\section{Boost capacitor for a negative-bitline write}

An SRAM cell is written by pulling one of its storage nodes down through an n-channel access transistor. The gate of this transistor is on the wordline and its source is on the bitline. With the wordline at the supply voltage $V_{DD}$ and the bitline at potential $v$, the gate--source voltage is $V_{DD}-v$, so taking the bitline from ground to $-V_n$ raises it to $V_{DD}+V_n$. To produce the negative level, the bitline is driven to ground and released, and the far plate of a boost capacitor $C_b$ attached to it is brought from $V_{DD}$ to ground. We call that plate the boost node.

Potentials are measured from ground, $V_n>0$ is the magnitude of the target level, and a dot denotes a time derivative. The premises are the following.
\begin{enumerate}
\item The circuit consists of constant capacitances and ohmic resistances.
\item At $t=0$ the whole bitline is at ground and the boost node is at $V_{DD}$.
\item For $t>0$ the bitline floats: no conduction current enters or leaves it.
\item Apart from the boost node, every conductor to which the bitline couples stays at a fixed potential.
\end{enumerate}
A fixed potential adds a constant to the charge on a capacitor and drops out of every current. All capacitances from the bitline to fixed conductors can therefore be treated as capacitances to ground. Their sum is $C_{BL}$, which does not include $C_b$.

\subsection{The two-node model}

The smallest circuit in which both plates of $C_b$ can move has two nodes: the boost node at potential $u(t)$ and the bitline at potential $v(t)$. Besides $C_b$ and $C_{BL}$, let there be a capacitance $C_p$ from the boost node to ground, and let a driver of resistance $R_d$ connect the boost node to ground for $t>0$. The charges on the two nodes are
\begin{equation}
\begin{pmatrix} Q_u\\ Q_v \end{pmatrix}
=
\begin{pmatrix} C_p+C_b & -C_b\\ -C_b & C_b+C_{BL} \end{pmatrix}
\begin{pmatrix} u\\ v \end{pmatrix},
\label{eq:nbl-charges}
\end{equation}
and Kirchhoff's current law gives
\begin{equation}
\dot Q_u=-\frac{u}{R_d},\qquad \dot Q_v=0 .
\label{eq:nbl-kcl}
\end{equation}
The bitline keeps the charge $Q_v=-C_bV_{DD}$ that it had at $t=0$. Inserting this value in the second row of Eq.~\eqref{eq:nbl-charges} ties $v$ to $u$ at each instant:
\begin{equation}
v=-k\,(V_{DD}-u),\qquad k=\frac{C_b}{C_b+C_{BL}} .
\label{eq:nbl-divider}
\end{equation}
The coupling ratio $k$ is the fraction of the fall of the boost node that reaches the bitline.

Eliminating $v$ from the first row gives
\begin{equation}
Q_u=(C_p+C_s)\,u+kC_bV_{DD},\qquad
C_s=\frac{C_bC_{BL}}{C_b+C_{BL}} .
\label{eq:nbl-series}
\end{equation}
The driver thus discharges $C_p$ in parallel with the series combination $C_s$. The first of Eqs.~\eqref{eq:nbl-kcl} becomes $\dot u=-u/\tau$, and the solution is
\begin{equation}
u=V_{DD}\,e^{-t/\tau},\qquad
v=-kV_{DD}\left(1-e^{-t/\tau}\right),\qquad
\tau=R_d\,(C_p+C_s).
\label{eq:nbl-transient}
\end{equation}
The bitline falls monotonically and settles at
\begin{equation}
v_\infty=-V_{DD}\,\frac{C_b}{C_b+C_{BL}} .
\label{eq:nbl-final}
\end{equation}
The driver resistance and the capacitance $C_p$ enter the settling time and are absent from the final level. Setting $v_\infty=-V_n$ and solving for the boost capacitor gives
\begin{equation}
C_b=C_{BL}\,\frac{V_n}{V_{DD}-V_n},\qquad 0<V_n<V_{DD}.
\label{eq:nbl-design}
\end{equation}

Equation~\eqref{eq:nbl-design} is a balance of two charges. Lowering the bitline capacitance by $V_n$ takes the charge $C_{BL}V_n$ from it. The voltage $u-v$ across the boost capacitor starts at $V_{DD}$ and ends at $V_n$, so its bitline plate takes up the charge $C_b(V_{DD}-V_n)$. As $V_n$ approaches $V_{DD}$, the change of voltage across the boost capacitor tends to zero and the required $C_b$ diverges. No finite capacitor reaches $-V_{DD}$ under the stated premises.

Logarithmic differentiation of Eq.~\eqref{eq:nbl-final} gives the sensitivity of the level to the two capacitances:
\begin{equation}
\frac{\partial\ln|v_\infty|}{\partial\ln C_b}
=-\frac{\partial\ln|v_\infty|}{\partial\ln C_{BL}}=1-k .
\label{eq:nbl-sens}
\end{equation}
A common relative change of both leaves the level unchanged. At fixed capacitances the level is proportional to the supply voltage.

\subsection{Numerical values}

Take $V_{DD}=0.6$~V, $C_{BL}=30$~fF and a target of $-200$~mV. The coupling ratio must be $k=V_n/V_{DD}=0.333$, and Eq.~\eqref{eq:nbl-design} gives
\begin{equation}
C_b=15~\mathrm{fF}.
\label{eq:nbl-value}
\end{equation}
The charge exchanged between the two capacitors is $C_{BL}V_n=6$~fC. The gate--source voltage of the selected access transistor rises to $0.800$~V. The access transistors on the same bitline whose wordlines are at ground acquire a gate--source voltage of $200$~mV.

The required capacitance grows faster than the target: half the target needs $6$~fF, and twice the target needs $60$~fF. Dropping $V_n$ from the denominator of Eq.~\eqref{eq:nbl-design} would give $10$~fF, with which the bitline settles at $-150$~mV. With $C_b$ fixed at the value \eqref{eq:nbl-value}, the sensitivity \eqref{eq:nbl-sens} is $0.667$. A bitline capacitance larger by $10$\% gives $-187.5$~mV, and one smaller by the same amount gives $-214.3$~mV.

For the time scale, assume the model parameters $R_d=2000~\Omega$ and $C_p=5$~fF. Then $C_s=10$~fF and $\tau=30$~ps. By Eq.~\eqref{eq:nbl-transient} the bitline reaches a fraction $p$ of its final level at $t=-\tau\ln(1-p)$, which in this model is $89.9$~ps for $p=0.95$.

\subsection{The general statement}

Now let the bitline consist of $N$ nodes with potentials $v_i$. Node $i$ has a capacitance $c_i\ge0$ to fixed conductors and $b_i\ge0$ to the boost node, with $c_i+b_i>0$. Nodes $i$ and $j$ are joined by a capacitance $c_{ij}=c_{ji}\ge0$ and a conductance $g_{ij}=g_{ji}\ge0$, and the nonzero conductances connect all $N$ nodes into one network. Any node conductively joined to the bitline during the boost, such as the output of the write driver behind a closed column switch, is one of these nodes. The totals are
\begin{equation}
C_{BL}=\sum_i c_i,\qquad C_b=\sum_i b_i .
\label{eq:nbl-totals}
\end{equation}
The boost node follows any continuously differentiable waveform with $u(0)=V_{DD}$ for which $u$ and $\dot u$ tend to zero at long times.

Kirchhoff's current law at node $i$ reads
\begin{equation}
(c_i+b_i)\,\dot v_i+\sum_j c_{ij}(\dot v_i-\dot v_j)
+\sum_j g_{ij}(v_i-v_j)=b_i\,\dot u .
\label{eq:nbl-network}
\end{equation}
In the sum of these equations over $i$, the terms in $c_{ij}$ and $g_{ij}$ cancel in pairs. Integrating what remains from $t=0$ gives
\begin{equation}
\bar v\equiv\frac{\sum_i(c_i+b_i)\,v_i}{C_b+C_{BL}}=-k\,(V_{DD}-u).
\label{eq:nbl-mean}
\end{equation}
The capacitance-weighted mean potential $\bar v$ obeys the two-node relation \eqref{eq:nbl-divider} at each instant.

To find the individual potentials, write Eq.~\eqref{eq:nbl-network} as $\mathsf C\dot{\mathbf v}+\mathsf G\mathbf v=\mathbf b\,\dot u$. The symmetric matrices $\mathsf C$ and $\mathsf G$ have the quadratic forms
\begin{equation}
\begin{aligned}
\mathbf x^{T}\mathsf C\,\mathbf x&=\sum_i(c_i+b_i)\,x_i^2+\sum_{i<j}c_{ij}(x_i-x_j)^2,\\
\mathbf x^{T}\mathsf G\,\mathbf x&=\sum_{i<j}g_{ij}(x_i-x_j)^2 .
\end{aligned}
\label{eq:nbl-forms}
\end{equation}
The first is positive definite. The second vanishes for a uniform vector and, because the network is connected, is positive for every other vector. The eigenproblem $\mathsf G\boldsymbol\phi_m=\lambda_m\mathsf C\boldsymbol\phi_m$ therefore has one uniform mode with $\lambda_0=0$ and $N-1$ modes with $\lambda_m>0$. Choose the modes so that $\boldsymbol\phi_m^{T}\mathsf C\boldsymbol\phi_n=\delta_{mn}$. The projection of $\mathbf v$ on the uniform mode is $\bar v\,\mathbf 1$, where $\mathbf 1$ has all entries equal to one, and the expansion is
\begin{equation}
\mathbf v=\bar v\,\mathbf 1+\sum_{m=1}^{N-1}a_m\boldsymbol\phi_m,\qquad
\dot a_m+\lambda_m a_m=(\boldsymbol\phi_m^{T}\mathbf b)\,\dot u .
\label{eq:nbl-modes}
\end{equation}
Each $a_m$ obeys a damped first-order equation whose source tends to zero, so each $a_m$ tends to zero. Every node then settles at the final value of $\bar v$, which is $-kV_{DD}$.

Under premises 1--4, Eqs.~\eqref{eq:nbl-final} and \eqref{eq:nbl-design} thus hold for any such network, with the totals \eqref{eq:nbl-totals}. The wire resistance, the capacitances between bitline nodes, the position of the boost capacitor and the waveform of the boost node do not affect the final level. The bitline of the two-node model is the uniform mode of the general network; the other $N-1$ modes describe transient differences of potential along the line.

\subsection{A bitline of two segments}

The case $N=2$ is the smallest that contains one of these decaying modes. Divide $C_{BL}$ equally between a near node and a far node, join them by a resistance $R_w$, and attach $C_b$ to the near node. The weights in Eq.~\eqref{eq:nbl-mean} are $C_1=C_b+C_{BL}/2$ and $C_2=C_{BL}/2$. Prescribe the waveform $u=V_{DD}e^{-t/\tau_u}$, with a fall time $\tau_u$ that can be chosen freely. Equation~\eqref{eq:nbl-network} becomes
\begin{equation}
C_1\dot v_1=C_b\dot u-\frac{v_1-v_2}{R_w},\qquad
C_2\dot v_2=\frac{v_1-v_2}{R_w}.
\label{eq:nbl-two}
\end{equation}
The difference $d=v_1-v_2$ satisfies $\dot d+d/\tau_w=(C_b/C_1)\,\dot u$, where $\tau_w=R_wC_1C_2/(C_1+C_2)$. With $d(0)=0$ and $\tau_u\ne\tau_w$,
\begin{equation}
d=-\frac{C_bV_{DD}}{C_1}\,\frac{\tau_w}{\tau_u-\tau_w}
\left(e^{-t/\tau_u}-e^{-t/\tau_w}\right).
\label{eq:nbl-diff}
\end{equation}
The node potentials are $v_1=\bar v+C_2d/(C_1+C_2)$ and $v_2=\bar v-C_1d/(C_1+C_2)$. Define $\tau_2=R_wC_2$, which exceeds $\tau_w$, and write $v_i=-kV_{DD}(1-f_i)$. Then
\begin{equation}
\begin{aligned}
f_1&=\frac{(\tau_u-\tau_2)\,e^{-t/\tau_u}+(\tau_2-\tau_w)\,e^{-t/\tau_w}}{\tau_u-\tau_w},\\
f_2&=\frac{\tau_u\,e^{-t/\tau_u}-\tau_w\,e^{-t/\tau_w}}{\tau_u-\tau_w}.
\end{aligned}
\label{eq:nbl-f}
\end{equation}
Both functions start at one and tend to zero, so both nodes settle at the level \eqref{eq:nbl-final}.

The near node overshoots that level when $f_1$ is negative. For $\tau_u\ge\tau_2$ neither exponential in $f_1$ has a negative coefficient, and there is no overshoot. For $\tau_w<\tau_u<\tau_2$ the slower exponential is $e^{-t/\tau_u}$, and for $\tau_u<\tau_w$ it is $e^{-t/\tau_w}$; in both cases its coefficient is negative, and so is $f_1$ at late times. At $\tau_u=\tau_w$ the limit of $f_1$ is $[1-(\tau_2-\tau_w)t/\tau_w^2]\,e^{-t/\tau_w}$, which also turns negative. The necessary and sufficient condition for no overshoot in this model is therefore
\begin{equation}
\tau_u\ge\tau_2=\tfrac12R_wC_{BL}.
\label{eq:nbl-overshoot}
\end{equation}
For $\tau_u<\tau_2$ and $\tau_u\ne\tau_w$, setting $\dot f_1=0$ places the minimum of $v_1$ at
\begin{equation}
t_*=\frac{\tau_u\tau_w}{\tau_w-\tau_u}\,
\ln\frac{\tau_w(\tau_2-\tau_u)}{\tau_u(\tau_2-\tau_w)} .
\label{eq:nbl-tstar}
\end{equation}

Keep the capacitances of the numerical example and assume $R_w=1000~\Omega$. Then $\tau_w=10$~ps and $\tau_2=15$~ps. A fall time equal to the earlier $\tau=30$~ps satisfies condition~\eqref{eq:nbl-overshoot}. An assumed faster fall, $\tau_u=5$~ps, violates it, and the near node reaches $-225$~mV at $t_*=13.9$~ps. Table~\ref{tab:nbl} follows this case in time. In the limit of a step, $\tau_u\to0$, the near node starts from $-V_{DD}C_b/C_1=-300$~mV, which is Eq.~\eqref{eq:nbl-final} with half the bitline capacitance. During an overshoot, an access transistor at the near node with its wordline at ground has a gate--source voltage larger than $V_n$.

The potentials $v_1$ and $v_2$ and their weighted mean $\bar v$ are plotted against time for $\tau_u=5$~ps, with $R_w=1000~\Omega$, $C_b=15$~fF, $C_{BL}=30$~fF and $V_{DD}=0.6$~V. The near node passes below the final level, turns at $t_*$ and recovers, while the far node lags and falls monotonically. The mean follows the boost node without overshoot, and all three curves settle at $-200$~mV.

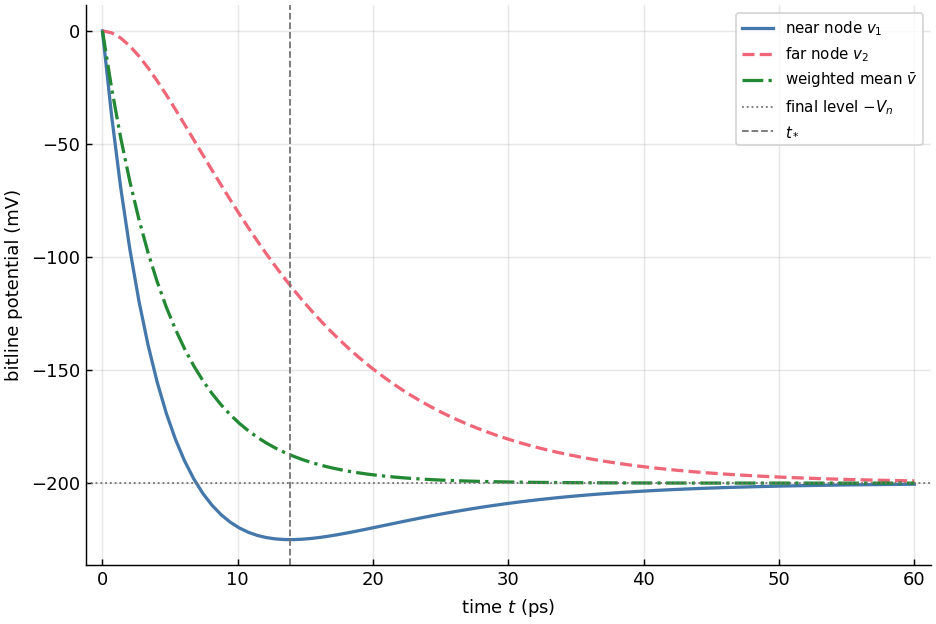

\begin{table}[ht]
\centering
\caption{Potentials in the two-segment model for $\tau_u=5$~ps. Their weighted mean $\bar v$ equals the two-node result \eqref{eq:nbl-divider} for the same $u(t)$.}
\label{tab:nbl}
\begin{tabular}{rrrr}
\hline
$t$ (ps) & $v_1$ (mV) & $v_2$ (mV) & $\bar v$ (mV)\\
\hline
$5$ & $-174.2$ & $-31.0$ & $-126.4$\\
$15$ & $-224.7$ & $-120.7$ & $-190.0$\\
$30$ & $-209.0$ & $-180.6$ & $-199.5$\\
$100$ & $-200.0$ & $-200.0$ & $-200.0$\\
\hline
\end{tabular}
\end{table}

\subsection{Injected charge and late release}

The sum rule extends to cases in which premises 2 and 3 are relaxed. Suppose that the bitline is held at ground until the boost node has fallen to $u_0$, and that after its release a charge $q\ge0$ flows into it through the access transistors within a finite time. The sum of Eqs.~\eqref{eq:nbl-network} acquires the injected current on its right-hand side, and integration from the moment of release gives $(C_b+C_{BL})\,v_\infty=q-C_bu_0$. Hence
\begin{equation}
v_\infty=\frac{q-C_bu_0}{C_b+C_{BL}},\qquad
C_b=\frac{C_{BL}V_n+q}{u_0-V_n},
\label{eq:nbl-extended}
\end{equation}
where the second relation is the condition for $v_\infty=-V_n$ and requires $u_0>V_n$. For $q=0$ and $u_0=V_{DD}$ these are Eqs.~\eqref{eq:nbl-final} and \eqref{eq:nbl-design}.

With $u_0=V_{DD}$ and an assumed $q=1$~fC, the capacitor \eqref{eq:nbl-value} leaves the bitline at $-178$~mV, and restoring the target takes $C_b=17.5$~fF. For a late release in the two-node model, $v=0$ in Eq.~\eqref{eq:nbl-charges} while the bitline is held, so the boost node decays with the time constant $R_d(C_p+C_b)$. A release delayed by $t_d$ gives $u_0=V_{DD}\exp\{-t_d/[R_d(C_p+C_b)]\}$. With the capacitor \eqref{eq:nbl-value}, $q=0$ and an assumed $t_d=10$~ps, the model has $u_0=467$~mV and the bitline settles at $-156$~mV.